## How hot is this GaSb wafer, and how well do I know it?

**Question.** A GaSb wafer in a vapour-epitaxy reactor is viewed at normal incidence at $\lambda=$ 1550 nm. The readings below are made up for an exercise and rounded as instrument data are. The errors are independent standard uncertainties, rounding included.

| Quantity | Value | Uncertainty |
|---|---|---|
| Blackbody-equivalent reading $T_r$ | 771.4 K | 0.5 K |
| Reflectometer signal from wafer, $V_w$ | 1.396 V | 0.004 V |
| Signal from reference mirror, $V_m$ | 3.840 V | 0.010 V |
| Mirror reflectance $R_m$ | 0.960 | 0.010 |

Both signals are offset-subtracted and taken at $\lambda$ with the same lamp power and geometry. What are the wafer's reflectance $R$ and true temperature $T$, and what are their errors?

**Answer.** I take the wafer as opaque and specular, the reflectometer as linear, and $\lambda$ as exactly known. The pyrometer band is narrow, its blackbody calibration covers the same optical path, and no thermal radiation from the surroundings reaches it by way of the wafer.

### Reflectance first

The signal is proportional to reflectance, so

$$R=R_m\frac{V_w}{V_m}.$$

This gives $R=$ 0.349. An opaque specular wafer absorbs whatever it does not reflect, and Kirchhoff's law equates its emissivity to that absorptance: $\varepsilon=1-R=$ 0.651.

### Then temperature

With $c_2=hc/k_B$, the Wien spectral radiance of a blackbody is proportional to $e^{-c_2/(\lambda T)}$ at fixed $\lambda$. The reading $T_r$ is the temperature of a blackbody with the wafer's radiance:

$$(1-R)\,e^{-c_2/(\lambda T)}=e^{-c_2/(\lambda T_r)}.$$

Taking logarithms,

$$\boxed{\frac1T=\frac1{T_r}+\frac{\lambda}{c_2}\ln(1-R)}$$

The logarithm is negative, so $T>T_r$. The data give $T=$ 799.9 K, which is 28.5 K above the reading.

Planck's law replaces each exponential $e^{-x}$ by $1/(e^x-1)$, so that

$$\frac1{T_P}=\frac{\lambda}{c_2}\ln\!\left[1+(1-R)\left(e^{c_2/(\lambda T_r)}-1\right)\right].$$

Here $T-T_P=$ 2.2 × 10⁻⁴ K, which is less than the uncertainty found below.

### Carrying the errors through

For the product and quotient that define $R$, first-order propagation gives

$$\left(\frac{u_R}{R}\right)^2=\left(\frac{u_{R_m}}{R_m}\right)^2+\left(\frac{u_{V_w}}{V_w}\right)^2+\left(\frac{u_{V_m}}{V_m}\right)^2,$$

so $u_R=$ 0.0039. Differentiating the boxed formula,

$$-\frac{dT}{T^2}=-\frac{dT_r}{T_r^2}-\frac{\lambda}{c_2}\frac{dR}{1-R},$$

$$dT=A\,dT_r+B\,dR,\qquad A=\frac{T^2}{T_r^2},\qquad B=\frac{\lambda T^2}{c_2(1-R)}.$$

Numerically, $A=$ 1.08 and $B=$ 106 K per unit reflectance. The pyrometer contributes $A\,u_{T_r}=$ 0.54 K and the reflectometer $B\,u_R=$ 0.41 K. The two are independent, so

$$u_T=\sqrt{(A\,u_{T_r})^2+(B\,u_R)^2}.$$

The inferred values are therefore:

- $R=$ 0.349 ± 0.004
- $T=$ 799.9 K ± 0.7 K

Their errors are correlated, because $R$ enters $T$. The covariance is $B\,u_R^2$, and the correlation coefficient is $B\,u_R/u_T=$ 0.61. For a given $T_r$, an overestimated reflectance gives an overestimated temperature, since $B>0$.

All three curves rise with reflectance. They show the boxed formula at $\lambda=$ 1550 nm for the reading $T_r=$ 771.4 K and for readings one standard uncertainty, 0.5 K, above and below it. The vertical lines mark the measured $R$ and its standard uncertainty, so the spacing between the curves shows the pyrometer's share of the temperature error, and the rise of a curve from one line to the next shows the reflectometer's.

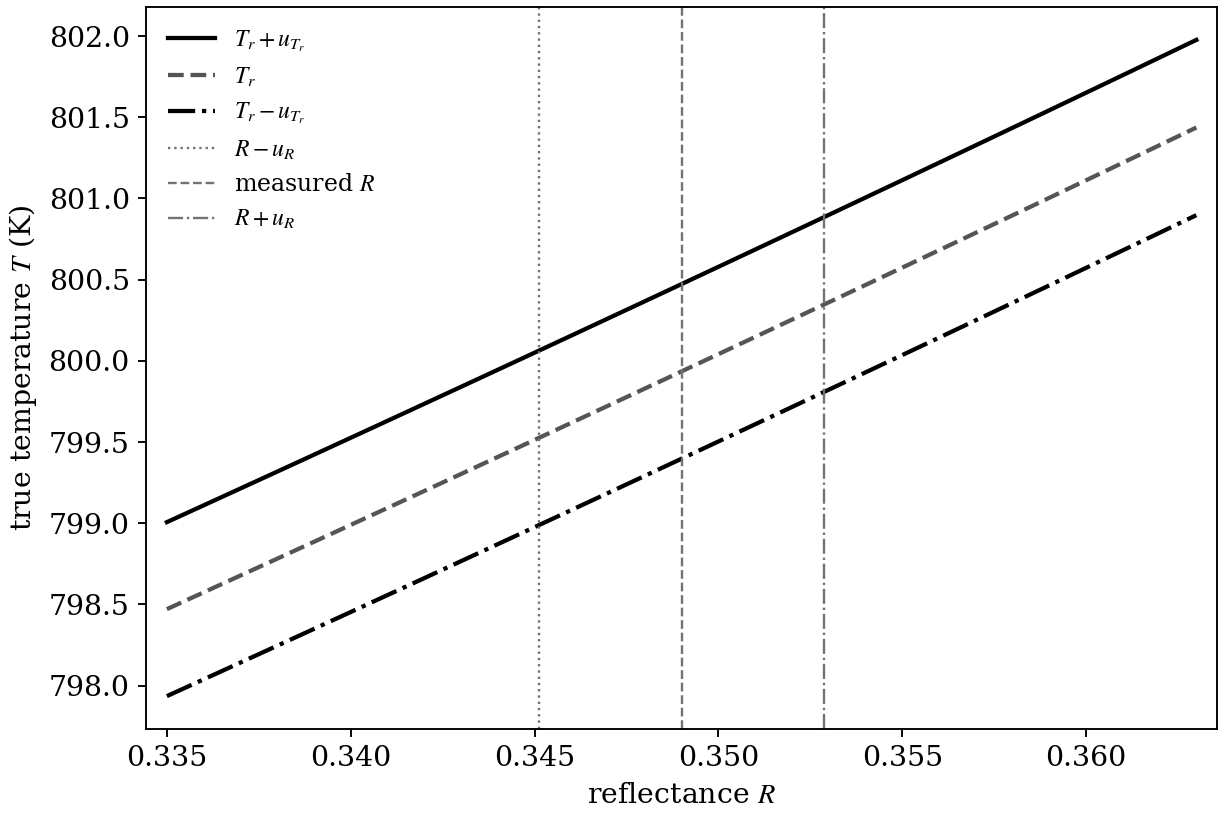

